# Weak exciton coupling: the strength that moves between vibronic bands

## Model and sum rules

Take identical monomers at zero temperature, each with one harmonic mode of quantum $\hbar\omega$ and Huang–Rhys factor $S>0$. With $|n\rangle$ denoting one excitation on site $n$, the Frenkel–Holstein Hamiltonian is $H=H_0+V$, where

$$H_0=E_{00}+\hbar\omega\sum_n\Big[b_n^\dagger b_n+|n\rangle\langle n|\big(\sqrt S\,(b_n+b_n^\dagger)+S\big)\Big],\qquad V=\sum_{m\ne n}J_{mn}|m\rangle\langle n|.$$

Here $E_{00}$ is the monomer 0–0 energy, $b_n$ removes a vibrational quantum, and $J_{mn}$ is real and symmetric. The transition dipoles $\boldsymbol\mu_n$ are real and independent of nuclear positions (Condon approximation). "Strength" means squared transition dipole, summed over polarisations $\alpha=x,y,z$.

Light creates $|\psi_\alpha\rangle=\sum_n\mu_{n\alpha}|n;0\rangle$, where $0$ is the vibrational vacuum of the unexcited aggregate. By completeness the total strength is $M=\sum_n\mu_n^2$. Write $\langle X\rangle=M^{-1}\sum_\alpha\langle\psi_\alpha|X|\psi_\alpha\rangle$, so that the absorption centroid is $\langle H\rangle$.

**Predict:** does the centroid's shift from the monomer value depend on $S$?

It does not, because $V$ leaves the vibrations untouched and $b_n+b_n^\dagger$ averages to zero:

$$\langle H\rangle=E_{00}+S\hbar\omega+\Delta,\qquad \Delta=\frac{\sum_{m\ne n}J_{mn}\,\boldsymbol\mu_m\cdot\boldsymbol\mu_n}{\sum_n\mu_n^2}.\tag{1}$$

In a dimer with $J_{12}=J$, the sectors even and odd under exchange of the monomers have $\Delta=\pm J$. Applying $H-\langle H\rangle$ to $(|1;0\rangle\pm|2;0\rangle)/\sqrt2$ leaves a one-quantum state of norm $\sqrt S\,\hbar\omega$, which is each sector's root-mean-square width. For $|J|\gg\sqrt S\,\hbar\omega$, the Simpson–Peterson strong-coupling limit, there are therefore two whole bands shifted by $\pm J$.

## Where weak coupling enters

Let $P_v$ project onto all eigenstates of $H_0$ with energy $E_{00}+v\hbar\omega$. The overlap of the vacuum with level $v$ of the displaced oscillator is $\sqrt{f_v}$, where

$$f_v=e^{-S}\frac{S^v}{v!}.$$

Thus $P_v|n;0\rangle$ has amplitude $\sqrt{f_v}$, with $v$ quanta on site $n$ and none elsewhere. Transferring the excitation between two such states brings two further overlaps, so

$$\langle P_v\rangle=f_v,\qquad\langle P_vVP_w\rangle=\Delta f_vf_w.\tag{2}$$

The **weak-coupling assumption** discards the terms with $v\ne w$, replacing $V$ by $\sum_vP_vVP_v$. Band $v$ then keeps the fraction $f_v$ of the strength, and its centroid moves by $\langle P_vVP_v\rangle/f_v=\Delta f_v$.

The dimer's even and odd components of band $v$ are consequently split by $2Jf_v$, and these splittings sum to $2J$. They are splittings of centroids: each sector holds $v+1$ states in band $v$, one for each way of sharing the quanta between the monomers.

**Predict:** do these shifted bands satisfy Eq. (1)?

Weighting each shift by its strength gives

$$\sum_vf_v\,\Delta f_v=Q\Delta,\qquad Q=\sum_vf_v^2=e^{-2S}I_0(2S)<1,$$

with $I_0$ the modified Bessel function. The assumption misses $(1-Q)\Delta$, the same fraction of the shift however small the coupling is.

## Dropping the assumption

Let $\|V\|$ be the largest absolute eigenvalue of the matrix $J_{mn}$, and require $\|V\|<\hbar\omega/2$. No level moves by more than $\|V\|$, so the bands remain distinct. First-order perturbation theory changes their projectors by

$$\delta P_v=\sum_{w\ne v}\frac{P_vVP_w+P_wVP_v}{(v-w)\hbar\omega}.$$

**Predict:** for $\Delta>0$, does the 0–0 band gain or lose strength?

Inserting Eq. (2) gives the fractional band strengths to first order in $\|V\|/\hbar\omega$:

$$A_v=f_v\left[1-\frac{2\Delta}{\hbar\omega}G_v\right],\qquad G_v=\sum_{w\ne v}\frac{f_w}{w-v}.\tag{3}$$

Every term of $G_0$ is positive, so the 0–0 band loses strength.

**Predict:** what does this transfer do to the two sum rules?

The total is unchanged, since $f_vf_w/(w-v)$ is antisymmetric and hence $\sum_vf_vG_v=0$. For the centroid, pair the terms $(v,w)$ and $(w,v)$:

$$\sum_vv\hbar\omega\,(A_v-f_v)=-2\Delta\sum_{v<w}f_vf_w\frac{v-w}{w-v}=(1-Q)\Delta.$$

The transfer supplies the missing shift and restores Eq. (1).

## Size in a model of P3HT

Model two stacked poly(3-hexylthiophene) chains as a dimer with equal, parallel dipoles and the assumed values $S$ = 1, $\hbar\omega$ = 0.18 eV and $J$ = 0.02 eV. All numbers below belong to this model. The odd sector is dark, so $\Delta=J$ and $\Delta/\hbar\omega$ = 0.111.

To first order in $J/\hbar\omega$, with $Q$ = 0.309, band displacements supply 6.17 meV of the centroid shift and strength transfer supplies 13.8 meV.

To check Eq. (3), introduce $b_\pm=(b_1\pm b_2)/\sqrt2$. The $+$ mode is an independent displaced oscillator with Poisson weights $p_k$ of mean $S/2$. Exchange reverses the $-$ coordinate, so in the even sector that mode obeys

$$h=\hbar\omega\Big[b_-^\dagger b_-+\sqrt{S/2}\,(b_-+b_-^\dagger)+S/2\Big]+J(-1)^{b_-^\dagger b_-}.$$

Diagonalise $h$ in 20 oscillator levels, and let $a_k$ be the squared vacuum overlap of eigenstate $k$, counted upward from zero. Then $A_v=\sum_{k=0}^va_kp_{v-k}$.

| $v$ | $G_v$ | Weak coupling, $f_v$ | Eq. (3) | Diagonalisation |
|---|---|---|---|---|
| 0 | 0.485 | 0.368 | 0.328 | 0.327 |
| 1 | −0.147 | 0.368 | 0.380 | 0.379 |
| 2 | −0.482 | 0.184 | 0.204 | 0.205 |

In each row the remaining error is less than a tenth of the first-order correction. That correction removes 10.8% of the 0–0 strength. To the same order,

$$\frac{A_0}{A_1}=\frac1S\left[1-\frac{2\Delta}{\hbar\omega}(G_0-G_1)\right],$$

which equals 0.860, against $1/S$ under the weak-coupling assumption.

Equation (3) is compared with diagonalisation in the plot, which follows the dimer's strengths $A_0$ and $A_1$ as $J$ grows at fixed $S$ = 1 and $\hbar\omega$ = 0.18 eV. The weak-coupling assumption would hold both at 0.368, but they separate linearly from $J=0$: the 0–0 band loses strength while the 0–1 band gains a smaller amount. The straight lines of Eq. (3) are the tangents to the diagonalisation curves at $J=0$, and remain close to them at the model's $J$ = 0.02 eV.

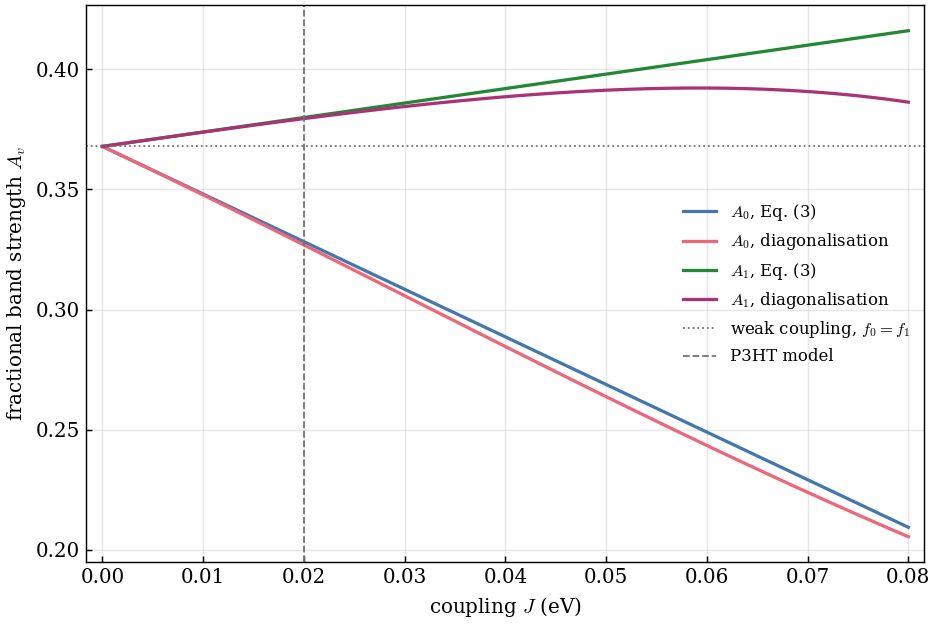

**Predict:** what changes in a periodic stack of three or more such chains with nearest-neighbour coupling $J$?

Each chain now has two neighbours, so Eq. (1) gives $\Delta=2J$, and $\|V\|=2J$ is still below $\hbar\omega/2$. The first-order corrections double: the 0–0 band loses 21.5% of its strength, and $A_0/A_1$ falls to 0.719.